\section*{Flicker noise from correlated number and mobility fluctuations}

An electron that moves from the channel of an n-MOSFET into an oxide trap changes the drain current in two ways. It shifts the flat-band voltage, which changes the number of channel electrons, and it changes the charge of a Coulomb scatterer, which changes their mobility. Eight problems lead from the switching of one trap to the noise spectrum of the drain current and to its value in a model transistor.

\paragraph{Conventions.}
The elementary charge is $q>0$, Boltzmann's constant is $k$ and the temperature is $T$. The gate is an ideal conductor of width $W$ and length $L$. The oxide has thickness $t_{ox}$, permittivity $\varepsilon_{ox}$ and capacitance per unit area $C_{ox}=\varepsilon_{ox}/t_{ox}$. The depth $x$ runs from the silicon interface toward the gate. The drain-source voltage $V_{DS}$ is taken small enough for the channel to be uniform, with a single Fermi level $E_F$. Fluctuations are treated to first order, and the channel follows them quasi-statically at fixed terminal voltages.

Spectral densities are one-sided in the frequency $f$, and $\omega=2\pi f$. By the Wiener--Khinchin theorem, a stationary signal with autocovariance $R(t)$ has
\begin{equation}
S(f)=4\int_0^\infty R(t)\cos\omega t\,dt,\qquad \int_0^\infty S(f)\,df=R(0).
\label{eq:wk}
\end{equation}

\subsection*{Problem 1. The spectrum of one trap}

A trap of energy $E$ is either empty ($n=0$) or filled ($n=1$). It exchanges electrons with the channel as a two-state Markov process. An empty trap captures at the rate $p/\tau$ and a filled trap emits at the rate $(1-p)/\tau$, where
\begin{equation}
p=\frac{1}{1+\exp[(E-E_F)/kT]}
\label{eq:fermi}
\end{equation}
is the probability that a channel state of that energy is occupied. Find the spectral density of $n(t)$.

\paragraph{Solution.}
The probability $P(t)$ that the trap is filled obeys
\begin{equation}
\frac{dP}{dt}=\frac{p}{\tau}(1-P)-\frac{1-p}{\tau}P=\frac{p-P}{\tau}.
\end{equation}
The stationary occupancy is therefore $p$, and a trap known to be filled at $t=0$ has $P(t)=p+(1-p)e^{-t/\tau}$. The product $n(0)n(t)$ equals 1 if the trap is filled at both times and 0 otherwise, so its mean is $pP(t)$. Subtracting $p^2$ gives $R(t)=p(1-p)e^{-t/\tau}$ for $t\ge0$. Equation~\eqref{eq:wk} turns this into a Lorentzian:
\begin{equation}
S_n(f)=4p(1-p)\,\frac{\tau}{1+\omega^2\tau^2}.
\label{eq:lor}
\end{equation}
Its integral over $f$ is the variance $p(1-p)$, which is largest for a trap at the Fermi level. The spectrum is flat for $\omega\tau\ll1$ and falls as $1/f^2$ for $\omega\tau\gg1$.

\subsection*{Problem 2. From trap depth to time constant}

Electrons reach the traps by elastic tunnelling into a rectangular barrier of height $\Phi_B$, measured from the electron's energy, with effective mass $m_{ox}$. The rate $1/\tau$ is proportional to the probability density of a channel electron at the trap. The barrier height and the time constant $\tau_0$ of a trap at the interface are taken to be the same for all trap energies. Find $\tau(x)$ and the depth at which a trap contributes most to the noise at frequency $f$.

\paragraph{Solution.}
Inside the barrier the Schr\"odinger equation reads $\psi''=\kappa^2\psi$ with $\kappa=\sqrt{2m_{ox}\Phi_B}/\hbar$. Its decaying solution has $|\psi|^2\propto e^{-2\kappa x}$, so
\begin{equation}
\tau(x)=\tau_0e^{x/\lambda},\qquad \lambda=\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m_{ox}\Phi_B}}.
\label{eq:tau}
\end{equation}
The tunnelling length $\lambda$ is thus the decay length of the probability density, half that of the amplitude. Define a depth $x_f$ and a scaled distance $u$ from it by
\begin{equation}
x_f=\lambda\ln\frac{1}{\omega\tau_0},\qquad u=\frac{x-x_f}{\lambda}.
\label{eq:xf}
\end{equation}
Then $\omega\tau=e^u$ and $\tau/(1+\omega^2\tau^2)=1/(2\omega\cosh u)$, and Eq.~\eqref{eq:lor} becomes
\begin{equation}
S_n(f)=\frac{p(1-p)}{f}\,K(u),\qquad K(u)=\frac{1}{\pi\cosh u}.
\label{eq:kernel}
\end{equation}
The kernel $K$ peaks at $u=0$ and decays exponentially on both sides. For traps spread uniformly in depth, and $x_f$ several $\lambda$ inside the region they fill, the noise at frequency $f$ therefore comes from a layer centred on $x_f$ whose thickness is set by $\lambda$. As long as these conditions hold, lowering the frequency by a decade moves this layer deeper by $\lambda\ln10$ without changing its shape.

\subsection*{Problem 3. Many traps and the $1/f$ law}

Traps fill the layer $0\le x\le d$, with $d<t_{ox}$, at a uniform density $N_t$ per unit volume and per unit energy. They switch independently and exchange no electrons with the gate. Find the spectral density $S_N$ of the total number $N$ of trapped electrons, averaged over the random placement of the traps.

\paragraph{Solution.}
The spectra of independent traps add, and an element $dx\,dE$ holds on average $WLN_t\,dx\,dE$ traps. Equation~\eqref{eq:fermi} gives $p(1-p)=-kT\,dp/dE$. With $N_t$ constant, the energy integral taken over all $E$ is
\begin{equation}
\int_{-\infty}^{\infty}p(1-p)\,dE=kT.
\end{equation}
Inserting Eq.~\eqref{eq:kernel} and $dx=\lambda\,du$ leaves
\begin{equation}
S_N(f)=\frac{WLN_tkT\lambda}{f}\,B(f),\qquad B(f)=\int_{-x_f/\lambda}^{(d-x_f)/\lambda}K(u)\,du.
\label{eq:SN}
\end{equation}
An antiderivative of $K$ is $(2/\pi)\arctan e^u$. The corner frequencies of the slowest and the fastest trap are $f_{lo}=1/[2\pi\tau(d)]$ and $f_{hi}=1/(2\pi\tau_0)$. At the upper limit $e^u=f/f_{lo}$, and at the lower limit $e^u=f/f_{hi}$, so
\begin{equation}
B(f)=1-\frac{2}{\pi}\left(\arctan\frac{f_{lo}}{f}+\arctan\frac{f}{f_{hi}}\right).
\label{eq:B}
\end{equation}
Since $\arctan z<z$ for $z>0$, the deficit $1-B$ is smaller than $(2/\pi)(f_{lo}/f+f/f_{hi})$. From here on we take $f_{lo}\ll f\ll f_{hi}$, extend the $u$ integral over the whole real line and set $B=1$.

The spectrum is then proportional to $1/f$. A uniform distribution in depth is, by Eq.~\eqref{eq:tau}, a uniform distribution in $\ln\tau$, and each unit interval of $\ln f$ carries the same variance $WLN_tkT\lambda$. The parameters $\tau_0$ and $d$ fix the edges of the band and drop out of the amplitude. If $N_t$ is quoted per electronvolt, $kT$ is to be entered in electronvolts.

\subsection*{Problem 4. Flat-band voltage noise}

Treat each trapped electron as a sheet of charge $-q$ spread evenly over the gate area at the depth of its trap. Find the shift of the flat-band voltage $V_{fb}$ caused by one capture. Then find the spectral density of $V_{fb}$ in the \emph{interface-sheet model}, defined by placing all trapped charge at $x=0$ in the electrostatics while keeping the true depth in $\tau(x)$.

\paragraph{Solution.}
The shift is the change of gate voltage that restores the silicon to its state before the capture. With that state restored, the field between the interface and the sheet is unchanged. By Gauss's law, the field between the gate and the sheet, counted toward the silicon, is larger by $q/(WL\varepsilon_{ox})$. This extra field acts over the distance $t_{ox}-x$, so a change $\delta n$ of occupancy gives
\begin{equation}
\delta V_{fb}=\frac{q}{WLC_{ox}}\left(1-\frac{x}{t_{ox}}\right)\delta n.
\label{eq:shift}
\end{equation}
A capture raises $V_{fb}$. In the interface-sheet model the bracket equals 1 for every trap, so $\delta V_{fb}=q\,\delta N/(WLC_{ox})$. Multiplying Eq.~\eqref{eq:SN} by the square of this coefficient gives
\begin{equation}
S_{V_{fb}}(f)=\frac{q^2kT\lambda N_t}{WLC_{ox}^2\,f}.
\label{eq:Svfb}
\end{equation}
The number of traps grows as $WL$ while the squared shift per trap falls as $(WL)^{-2}$, which leaves the inverse area. At fixed $N_t$, $\lambda$ and $\varepsilon_{ox}$, the density scales as $t_{ox}^2/(WL)$. Below, the symbol $S_{V_{fb}}$ stands for the expression in Eq.~\eqref{eq:Svfb}.

\subsection*{Problem 5. Adding Coulomb scattering}

The drain current is $I_D=(W/L)\,\mu Q_iV_{DS}$, where the magnitude $Q_i$ of the inversion charge per unit area is a function of $V_G-V_{fb}$, with $V_G$ the gate voltage. Let the mobility follow Matthiessen's rule in the form
\begin{equation}
\frac{1}{\mu}=\frac{1}{\bar\mu(V_G-V_{fb})}+\alpha\,\delta Q_s.
\label{eq:matt}
\end{equation}
The function $\bar\mu$ is the mobility at the mean number of scatterers, and $\delta Q_s$ is $q$ times the excess number of charged traps per unit area. The scattering coefficient $\alpha>0$, in V\,s/C, is taken to be the same for all traps. All traps are of one kind: either neutral when empty and negative when filled ($s=+1$), or positive when empty and neutral when filled ($s=-1$). Find the drain current noise in the interface-sheet model.

\paragraph{Solution.}
A capture adds the charge $-q$ for either kind of trap, so Eq.~\eqref{eq:shift} holds for both. It creates a scatterer if $s=+1$ and removes one if $s=-1$:
\begin{equation}
\delta Q_s=s\,\frac{q\,\delta N}{WL}=s\,C_{ox}\,\delta V_{fb}.
\label{eq:Qs}
\end{equation}
Define the transconductance $g_m=\partial I_D/\partial V_G$ at frozen trap occupancy. Both $Q_i$ and $\bar\mu$ depend on $V_G-V_{fb}$, so the flat-band shift changes the current by $-g_m\,\delta V_{fb}$. We call this the number term; it includes the gate-voltage dependence of $\bar\mu$. The last term of Eq.~\eqref{eq:matt} adds the mobility term $\delta\mu/\mu=-\alpha\mu\,\delta Q_s$. Together they give
\begin{equation}
\frac{\delta I_D}{I_D}=-\frac{g_m}{I_D}\,\delta V_{fb}-\alpha\mu\,\delta Q_s.
\label{eq:dI}
\end{equation}
With Eq.~\eqref{eq:Qs} this is
\begin{equation}
\frac{\delta I_D}{I_D}=-\frac{g_m}{I_D}(1+\Omega)\,\delta V_{fb},\qquad \Omega=s\,\alpha\mu C_{ox}\frac{I_D}{g_m}.
\label{eq:Omega}
\end{equation}
The dimensionless number $\Omega$ is the ratio of the mobility term to the number term. Squaring the coefficient of $\delta V_{fb}$ gives the spectrum of correlated number and mobility fluctuations:
\begin{equation}
\boxed{\;\frac{S_{I_D}}{I_D^2}=\left(\frac{g_m}{I_D}\right)^2\left(1+s\,\alpha\mu C_{ox}\frac{I_D}{g_m}\right)^2S_{V_{fb}}\;}
\label{eq:main}
\end{equation}
Both terms are driven by the same occupancy, so their amplitudes add before squaring. Two independent sources of the same strengths would give $1+\Omega^2$ in place of $(1+\Omega)^2$. For $g_m>0$, the cross term $2\Omega$ raises the noise for $s=+1$ and lowers it for $s=-1$.

\subsection*{Problem 6. Keeping the depth in the electrostatics}

Drop the interface-sheet premise and keep the factor $1-x/t_{ox}$ of Eq.~\eqref{eq:shift}, with $\alpha$ still independent of depth. Find the spectrum of this \emph{depth-weighted model}, its local frequency exponent, and the condition under which it reduces to Eq.~\eqref{eq:main}.

\paragraph{Solution.}
For one trap, $\delta Q_s=sq\,\delta n/(WL)$. Equations~\eqref{eq:shift} and \eqref{eq:dI} then give
\begin{equation}
\frac{\delta I_D}{I_D}=-\frac{g_m}{I_D}\,\frac{q}{WLC_{ox}}\left(1-\frac{x}{t_{ox}}+\Omega\right)\delta n.
\end{equation}
Put $\eta=1-x_f/t_{ox}$, so that $1-x/t_{ox}=\eta-\lambda u/t_{ox}$. The sum over traps runs as in Problem 3, now with the squared bracket under the depth integral:
\begin{equation}
\frac{S_{I_D}}{I_D^2}=\left(\frac{g_m}{I_D}\right)^2S_{V_{fb}}\int_{-\infty}^{\infty}\left(\eta+\Omega-\frac{\lambda u}{t_{ox}}\right)^2K(u)\,du.
\end{equation}
The kernel has unit area and is even, so its first moment vanishes. For the second moment, expand $1/\cosh u=2\sum_{j\ge0}(-1)^je^{-(2j+1)u}$ for $u>0$ and integrate term by term:
\begin{equation}
\int_{-\infty}^{\infty}u^2K(u)\,du=\frac{8}{\pi}\sum_{j=0}^{\infty}\frac{(-1)^j}{(2j+1)^3}=\frac{8}{\pi}\,\frac{\pi^3}{32}=\frac{\pi^2}{4}.
\end{equation}
Hence
\begin{equation}
\frac{S_{I_D}}{I_D^2}=\left(\frac{g_m}{I_D}\right)^2\left[(\eta+\Omega)^2+\sigma^2\right]S_{V_{fb}},\qquad \sigma=\frac{\pi\lambda}{2t_{ox}}.
\label{eq:depth}
\end{equation}
This reduces to Eq.~\eqref{eq:main} as $x_f/t_{ox}\to0$ and $\lambda/t_{ox}\to0$, that is, when the active layer is thin and close to the interface on the scale of the oxide thickness.

Equation~\eqref{eq:xf} gives $d\eta/d\ln f=\lambda/t_{ox}$, so the local exponent of the spectrum is
\begin{equation}
\gamma=-\frac{d\ln S_{I_D}}{d\ln f}=1-\frac{2\lambda}{t_{ox}}\,\frac{\eta+\Omega}{(\eta+\Omega)^2+\sigma^2}.
\label{eq:gamma}
\end{equation}
For $s=+1$ and $g_m>0$ the exponent is below 1, because the slower traps lie deeper and shift the flat-band voltage less.

\subsection*{Problem 7. Bias dependence and parameter extraction}

In strong inversion let $Q_i=C_{ox}V_{ov}$ and $\bar\mu=\mu_0/(1+\theta V_{ov})$. The overdrive is $V_{ov}=V_G-V_T\gg V_{DS}$, and the threshold voltage $V_T$ shifts one for one with $V_{fb}$. The low-field mobility $\mu_0$, the coefficient $\theta$ and all trap parameters are taken to be independent of bias. Find the gate-referred noise $S_{V_G}=S_{I_D}/g_m^2$ and show how it determines $N_t$ and $\alpha$.

\paragraph{Solution.}
The current and its derivative are
\begin{equation}
I_D=\frac{W}{L}\,\frac{\mu_0C_{ox}V_{ov}V_{DS}}{1+\theta V_{ov}},\qquad g_m=\frac{W}{L}\,\frac{\mu_0C_{ox}V_{DS}}{(1+\theta V_{ov})^2},
\label{eq:dc}
\end{equation}
so $I_D/g_m=V_{ov}(1+\theta V_{ov})$. In the product $\mu I_D/g_m$ the factor $1+\theta V_{ov}$ cancels, which leaves
\begin{equation}
\Omega=s\,bV_{ov},\qquad b=\alpha\mu_0C_{ox}.
\label{eq:b}
\end{equation}
The interface-sheet model therefore gives
\begin{equation}
S_{V_G}=(1+s\,bV_{ov})^2\,S_{V_{fb}}.
\label{eq:Svg}
\end{equation}
For $s=+1$, the square root of $S_{V_G}$ is a straight line in $V_{ov}$. Its intercept, extrapolated to $V_{ov}=0$, is $\sqrt{S_{V_{fb}}}$ and yields the product $\lambda N_t$ through Eq.~\eqref{eq:Svfb}. Its slope divided by its intercept is $b$ and yields $\alpha$. For $s=-1$, the number and mobility terms cancel at $V_{ov}=1/b$.

In the depth-weighted model, Eq.~\eqref{eq:depth} gives instead
\begin{equation}
S_{V_G}=\eta^2S_{V_{fb}}\left[\left(1+s\,\frac{b}{\eta}V_{ov}\right)^2+\frac{\sigma^2}{\eta^2}\right].
\label{eq:Svgd}
\end{equation}
For $s=+1$, the last term changes the bracket by a fraction of at most $\sigma^2/\eta^2$. Apart from that term, Eq.~\eqref{eq:Svgd} has the form of Eq.~\eqref{eq:Svg}. Fitting it with the interface-sheet formula at known $\lambda$ thus returns an apparent trap density $\eta^2N_t$ and an apparent scattering coefficient $\alpha/\eta$. For $s=-1$, the zero becomes a minimum of height $\sigma^2S_{V_{fb}}$ at $V_{ov}=\eta/b$.

\subsection*{Problem 8. An n-MOSFET with $5$ nm of silicon dioxide at $10$ Hz}

A transistor with $t_{ox}=5$~nm, $W=10~\mu$m and $L=1~\mu$m operates at $T=300$~K, $V_{DS}=20$~mV and $V_{ov}=0.5$~V. Its silicon dioxide and its channel are represented by a model with the following assumed parameters, so all results are those of the model:
\begin{itemize}
\item oxide: $\varepsilon_{ox}=3.9\,\varepsilon_0$, $\Phi_B=3$~eV and $m_{ox}=0.5\,m_e$, with $\varepsilon_0$ the vacuum permittivity and $m_e$ the free-electron mass;
\item traps: $N_t=1 \times 10^{17}$~cm$^{-3}$\,eV$^{-1}$, $d=2.5$~nm, $\tau_0=0.1$~ns and $s=+1$;
\item channel: $\mu_0=300$~cm$^2$/(V\,s), $\theta=0.2$~V$^{-1}$ and $\alpha=1 \times 10^{4}$~V\,s/C.
\end{itemize}
Find the noise at $f=10$~Hz with both treatments of the trap depth, and repeat for overdrives of $0.2$~V and $1.0$~V.

\paragraph{Solution.}
\emph{Frequency band.} Equation~\eqref{eq:tau} gives $\lambda=0.0797$~nm. The corner frequencies are $f_{lo}=3.8 \times 10^{-5}$~Hz and $f_{hi}=1.6 \times 10^{9}$~Hz. By Eq.~\eqref{eq:B}, $1-B=2.4 \times 10^{-6}$ at the working frequency, so the premise of Problem 3 is met.

\emph{Flat-band noise.} The oxide capacitance is $C_{ox}=6.91 \times 10^{-7}$~F/cm$^2$, and one electron at the interface shifts $V_{fb}$ by $q/(WLC_{ox})=2.32 \times 10^{-6}$~V. The variance of the trapped number per unit of $\ln f$ is $WLN_tkT\lambda=2.06$. Equation~\eqref{eq:Svfb} gives
\begin{equation}
S_{V_{fb}}=1.11 \times 10^{-12}~\mathrm{V^2/Hz}.
\end{equation}

\emph{Operating point.} The mobility is $273$~cm$^2$/(V\,s). Equation~\eqref{eq:dc} gives $I_D=1.88 \times 10^{-5}$~A and $g_m=3.42 \times 10^{-5}$~A/V, so $I_D/g_m=0.550$~V. From Eq.~\eqref{eq:b}, $b=2.07$~V$^{-1}$ and $\Omega=1.04$.

\emph{Interface-sheet model.} The number term alone gives $S_{I_D}/I_D^2=3.67 \times 10^{-12}$~Hz$^{-1}$. Coulomb scattering multiplies this by $(1+\Omega)^2=4.15$, whereas independent sources would give the factor $2.07$. The result of Eq.~\eqref{eq:main} is
\begin{equation}
\frac{S_{I_D}}{I_D^2}=1.52 \times 10^{-11}~\mathrm{Hz^{-1}},
\end{equation}
which corresponds to $S_{I_D}=5.39 \times 10^{-21}$~A$^2$/Hz and $S_{V_G}=4.60 \times 10^{-12}$~V$^2$/Hz.

\emph{Depth-weighted model.} The active layer lies at $x_f=1.50$~nm, so $\eta=0.699$, and its width enters through $\sigma=0.0250$. Equation~\eqref{eq:depth} gives
\begin{equation}
\frac{S_{I_D}}{I_D^2}=1.10 \times 10^{-11}~\mathrm{Hz^{-1}},
\end{equation}
and Eq.~\eqref{eq:gamma} gives the local exponent $\gamma=0.982$. For each model, numerical integration of the single-trap spectra over the finite layer $0\le x\le d$ agrees with the closed form to within one part in $10^4$.

\emph{Other overdrives.} The table lists $S_{I_D}/I_D^2$ for both models and the ratio of the depth-weighted value to the interface-sheet value.
\begin{center}
\begin{tabular}{ccccc}
\hline
$V_{ov}$ (V) & $\Omega$ & Interface sheet (Hz$^{-1}$) & Depth-weighted (Hz$^{-1}$) & Ratio\\
\hline
$0.2$ & $0.414$ & $5.13 \times 10^{-11}$ & $3.18 \times 10^{-11}$ & $0.620$\\
$0.5$ & $1.04$ & $1.52 \times 10^{-11}$ & $1.10 \times 10^{-11}$ & $0.726$\\
$1.0$ & $2.07$ & $7.27 \times 10^{-12}$ & $5.91 \times 10^{-12}$ & $0.814$\\
\hline
\end{tabular}
\end{center}
The relative noise falls down the table because $g_m/I_D$ falls. The ratio rises toward 1 because the mobility term, which carries no depth weight in this model, takes a growing share of the amplitude. The two terms are equal at $V_{ov}=1/b=0.483$~V in the interface-sheet model, and at $V_{ov}=\eta/b=0.337$~V for a trap at $x_f$ in the depth-weighted model.

Since $\sigma^2/\eta^2=0.0013$, the depth-weighted noise follows the bias dependence of Eq.~\eqref{eq:Svg} to within that fraction, with rescaled parameters. For this oxide at $10$~Hz, a fit with Eqs.~\eqref{eq:Svfb} and \eqref{eq:main} returns $0.49$ times the model's trap density and $1.4$ times its scattering coefficient.

The plot below shows $\sqrt{S_{V_G}/S_{V_{fb}}}$ for this transistor at $10$~Hz, from Eqs.~\eqref{eq:Svg} and \eqref{eq:Svgd} extrapolated to $V_{ov}=0$, for both kinds of trap with the same $b=2.07$~V$^{-1}$. For $s=+1$ the two models give nearly parallel lines, and the depth weight lowers the intercept from 1 to about $\eta=0.70$, which is why the fit returns a smaller trap density and a larger scattering coefficient. For $s=-1$ it moves the cancellation from $1/b=0.483$~V to $\eta/b=0.337$~V and turns the zero into a minimum of height $\sigma=0.0250$.

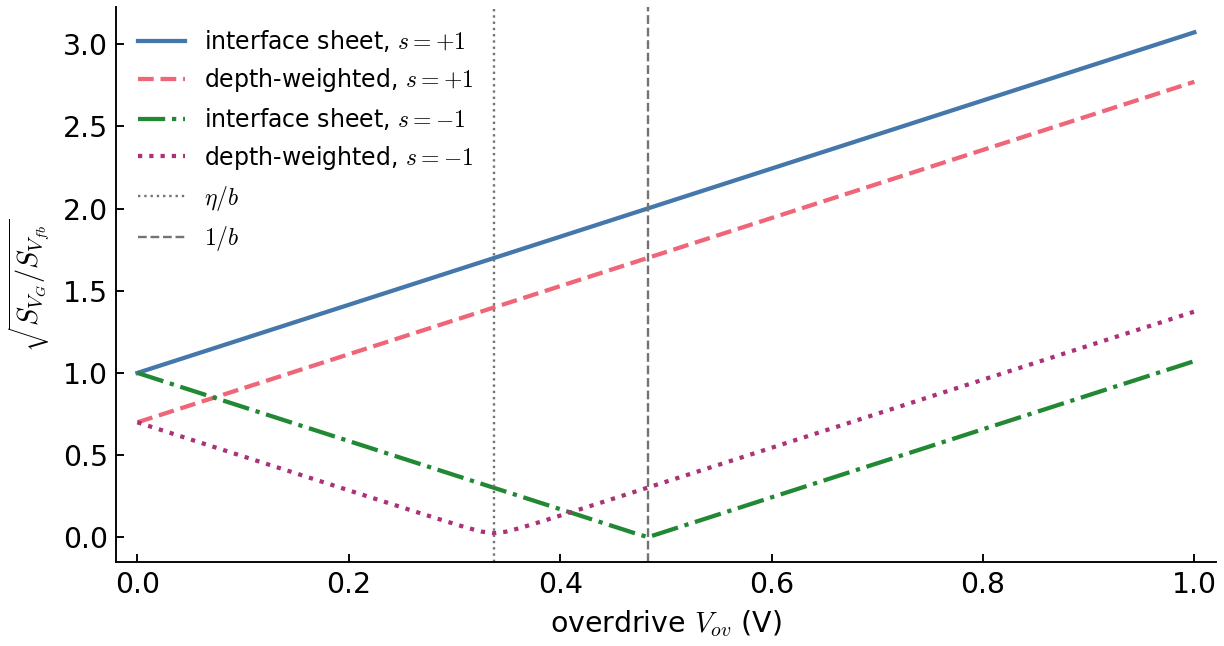

